**The result under comment.** A still, unbuffered bath of bulk proton concentration $c_\mathrm H$ carries a current pulse with constant partial current densities $i_\mathrm{Ni}$ and $i_\mathrm H$. Up to the moment at which the protons at the metal surface run out, the pulse deposits nickel of mean thickness

$$h=\frac{\pi V_m F D_\mathrm H c_\mathrm H^2\, i_\mathrm{Ni}}{8\, i_\mathrm H^2}.$$

Here $V_m$ is the molar volume of the deposit, $F$ the Faraday constant and $D_\mathrm H$ the proton diffusion coefficient. Cathodic current densities are counted positive.

### Comment 1. What is assumed

- The metal is a flat plane at $x=0$, and the bath fills $x>0$ without a far boundary. The plane is held fixed while the film grows.
- Protons move by diffusion alone, with constant $D_\mathrm H$. The bath is still, and an excess of inert salt removes migration.
- No reaction in the solution supplies or removes protons before depletion. This is the meaning of "unbuffered" here, and it also leaves out the dissociation of water.
- The pulse starts at $t=0$ from a uniform concentration $c_\mathrm H$.
- The whole current is used by two reactions, $\mathrm{Ni^{2+}}+2e^-\to\mathrm{Ni}$ and $2\mathrm H^++2e^-\to\mathrm H_2$.
- Both partial currents are constant. Galvanostatic control fixes their sum $i=i_\mathrm{Ni}+i_\mathrm H$; the constancy of each part is a separate premise.

### Comment 2. Why one factor is $F$ and the other $2F$

Hydrogen evolution uses two electrons for two protons, hence one electron per proton. The proton flux into the surface is therefore $i_\mathrm H/F$. Nickel uses two electrons per atom, so its deposition rate per area is $i_\mathrm{Ni}/(2F)$.

### Comment 3. Solve for the flux first

Let $c(x,t)$ be the proton concentration and let

$$q(x,t)=D_\mathrm H\frac{\partial c}{\partial x}$$

be the proton flux towards the metal. Conservation of protons gives $\partial c/\partial t=\partial q/\partial x$. Differentiating the definition of $q$ with respect to time and inserting this relation gives

$$\frac{\partial q}{\partial t}=D_\mathrm H\frac{\partial^2 q}{\partial x^2}.$$

The flux thus obeys the diffusion equation too, and its conditions are simple: $q=i_\mathrm H/F$ at $x=0$, $q=0$ at $t=0$ for $x>0$, and $q\to0$ far from the metal.

Try a function of the single variable $\eta=x/(2\sqrt{D_\mathrm H t})$. Since $\partial\eta/\partial t=-\eta/(2t)$ and $(\partial\eta/\partial x)^2=1/(4D_\mathrm H t)$, the equation becomes

$$-\frac{\eta}{2t}\,\frac{dq}{d\eta}=\frac{1}{4t}\,\frac{d^2q}{d\eta^2},
\qquad\text{so}\qquad
\frac{d^2q}{d\eta^2}=-2\eta\,\frac{dq}{d\eta}.$$

Hence $dq/d\eta$ is proportional to $e^{-\eta^2}$. The start of the pulse and the far bath both correspond to $\eta\to\infty$, so the two zero conditions merge into one. Together with the value at $\eta=0$ they give

$$q(x,t)=\frac{i_\mathrm H}{F}\,\operatorname{erfc}\!\left(\frac{x}{2\sqrt{D_\mathrm H t}}\right).$$

By the uniqueness theorem for bounded solutions of the diffusion equation on a half-line, this is the required flux.

### Comment 4. From the flux to the surface concentration

Far from the metal $c=c_\mathrm H$. Integrating $\partial c/\partial x=q/D_\mathrm H$ from the surface into the bath, with $dx=2\sqrt{D_\mathrm H t}\,d\eta$, gives

$$c_\mathrm H-c(0,t)=\frac{1}{D_\mathrm H}\int_0^\infty q\,dx
=\frac{2 i_\mathrm H}{F}\sqrt{\frac{t}{D_\mathrm H}}\int_0^\infty\operatorname{erfc}(\eta)\,d\eta .$$

The last integral follows by parts. The boundary term $\eta\operatorname{erfc}(\eta)$ vanishes at both ends, and

$$\int_0^\infty\operatorname{erfc}(\eta)\,d\eta=\frac{2}{\sqrt\pi}\int_0^\infty\eta\,e^{-\eta^2}d\eta=\frac{1}{\sqrt\pi}.$$

Therefore

$$c(0,t)=c_\mathrm H-\frac{2i_\mathrm H}{F}\sqrt{\frac{t}{\pi D_\mathrm H}} .$$

Because $q>0$, the concentration rises with $x$. Depletion therefore occurs first at the metal surface.

### Comment 5. The Sand time

Setting $c(0,\tau)=0$ gives

$$\sqrt\tau=\frac{F c_\mathrm H\sqrt{\pi D_\mathrm H}}{2i_\mathrm H},
\qquad
\tau=\frac{\pi D_\mathrm H F^2c_\mathrm H^2}{4i_\mathrm H^2}.$$

The current in this formula is the proton partial current $i_\mathrm H$, since nickel reduction consumes no protons.

### Comment 6. The thickness

The nickel deposited per area up to $\tau$ is $i_\mathrm{Ni}\tau/(2F)$. Multiplying by $V_m$ gives

$$h=\frac{V_m i_\mathrm{Ni}}{2F}\,\tau
=\frac{V_m i_\mathrm{Ni}}{2F}\cdot\frac{\pi D_\mathrm H F^2c_\mathrm H^2}{4i_\mathrm H^2}
=\frac{\pi V_m F D_\mathrm H c_\mathrm H^2 i_\mathrm{Ni}}{8i_\mathrm H^2}.$$

One factor $F$ survives: the Sand time brings $F^2$, and Faraday's law for nickel removes one power.

### Comment 7. Why $i_\mathrm H$ enters squared

The protons consumed per area up to depletion are

$$\frac{i_\mathrm H\tau}{F}=c_\mathrm H\,\ell,\qquad \ell=\frac{\pi D_\mathrm H F c_\mathrm H}{4i_\mathrm H}.$$

The pulse uses as many protons as a bath layer of depth $\ell$ contains. A larger $i_\mathrm H$ makes this layer thinner, which gives one power of $1/i_\mathrm H$. Each consumed proton is accompanied by $i_\mathrm{Ni}/(2i_\mathrm H)$ nickel atoms, which gives the other.

Now let $\varphi=i_\mathrm{Ni}/i$ be the nickel share of the current. With $i_\mathrm{Ni}=\varphi i$ and $i_\mathrm H=(1-\varphi)i$,

$$h=\frac{\pi V_mFD_\mathrm Hc_\mathrm H^2}{8\,i}\,\frac{\varphi}{(1-\varphi)^2}.$$

At fixed share, doubling the pulse current halves the thickness, although nickel is deposited twice as fast: the Sand time falls to a quarter.

### Comment 8. What begins at $\tau$

Beyond $\tau$ the expression for $c(0,t)$ is negative, so free protons can no longer carry the constant current $i_\mathrm H$. Take as a further premise that the total current and $i_\mathrm{Ni}$ are still held at that moment and that water reduction, $2\mathrm H_2\mathrm O+2e^-\to\mathrm H_2+2\mathrm{OH}^-$, carries the shortfall. Each electron of the shortfall then produces one hydroxide ion at the surface. This is the start of the alkaline stage. That this stage terminates nickel growth is a premise about the surface; the diffusion calculation supplies its starting time.

A stopping criterion may instead name a surface pH, $\mathrm{pH}_s$, above the bulk value $\mathrm{pH}_0$. Take activities equal to concentrations divided by 1 mol/L. Since $c(0,t)=c_\mathrm H(1-\sqrt{t/\tau})$, the criterion is met at

$$t_s=\tau\left(1-10^{\,\mathrm{pH}_0-\mathrm{pH}_s}\right)^2 .$$

The thickness grows linearly in time, so it is reduced by the same factor $t_s/\tau$.

### Comment 9. Nickel must last longer than the protons

The derivation of Comments 3 and 4 applies to nickel ions if they too diffuse without reacting in the solution. Replace the flux by $i_\mathrm{Ni}/(2F)$ and the diffusion coefficient by $D_\mathrm{Ni}$. The drop in their surface concentration at $\tau$ is

$$\Delta c_\mathrm{Ni}=\frac{i_\mathrm{Ni}}{F}\sqrt{\frac{\tau}{\pi D_\mathrm{Ni}}}
=\frac{c_\mathrm H}{2}\,\frac{i_\mathrm{Ni}}{i_\mathrm H}\sqrt{\frac{D_\mathrm H}{D_\mathrm{Ni}}} .$$

The constant nickel current can be supplied up to $\tau$ if $\Delta c_\mathrm{Ni}$ is smaller than the bulk nickel concentration $c_\mathrm{Ni}$.

### Comment 10. A pulse in a bath of pH 3.5

Consider a model bath with $c_\mathrm{Ni}=$ 100 mol/m³ and a pulse of 100 mA/cm². The assumed model parameters are:

| Assumed parameter | Value |
|---|---|
| Nickel share $\varphi$ | 0.98 |
| $D_\mathrm H$ | 9 × 10⁻⁹ m²/s |
| $D_\mathrm{Ni}$ | 6 × 10⁻¹⁰ m²/s |
| $V_m$ | 6.6 cm³/mol |

The bulk proton concentration is $c_\mathrm H=10^{-\mathrm{pH}_0}$ mol/L, or 0.316 mol/m³. The partial current densities are $i_\mathrm{Ni}=$ 98 mA/cm² and $i_\mathrm H=$ 2 mA/cm².

The Sand time is $\tau=$ 16.5 ms. The nickel surface concentration has then dropped by 30.0 mol/m³, which is less than its bulk value, so the condition of Comment 9 is met.

A criterion of surface pH 6 would multiply the time and the thickness by 0.994. With complete surface depletion as the criterion, the model gives

$$h=\frac{V_m i_\mathrm{Ni}\tau}{2F}=$$

**0.551 nm** of nickel, averaged over the electrode area.

The plot below shows the thickness $h$ at complete surface depletion against the nickel share $\varphi$ for three pulse currents, with the bulk pH held at 3.5 and $D_\mathrm H$ and $V_m$ as in the table. The thickness rises ever more steeply as the proton share of the current shrinks, so the result depends strongly on the assumed $\varphi=$ 0.98, marked by the vertical line. At any fixed share, doubling the current halves the thickness.

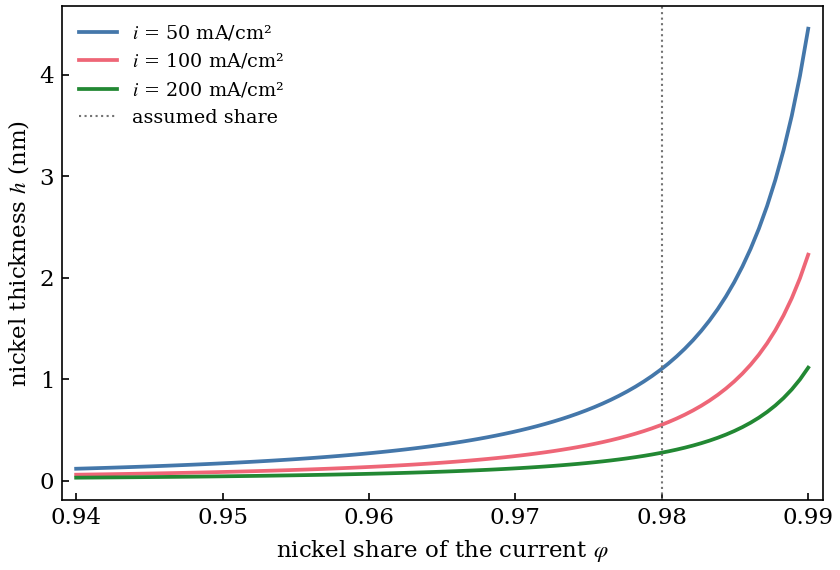

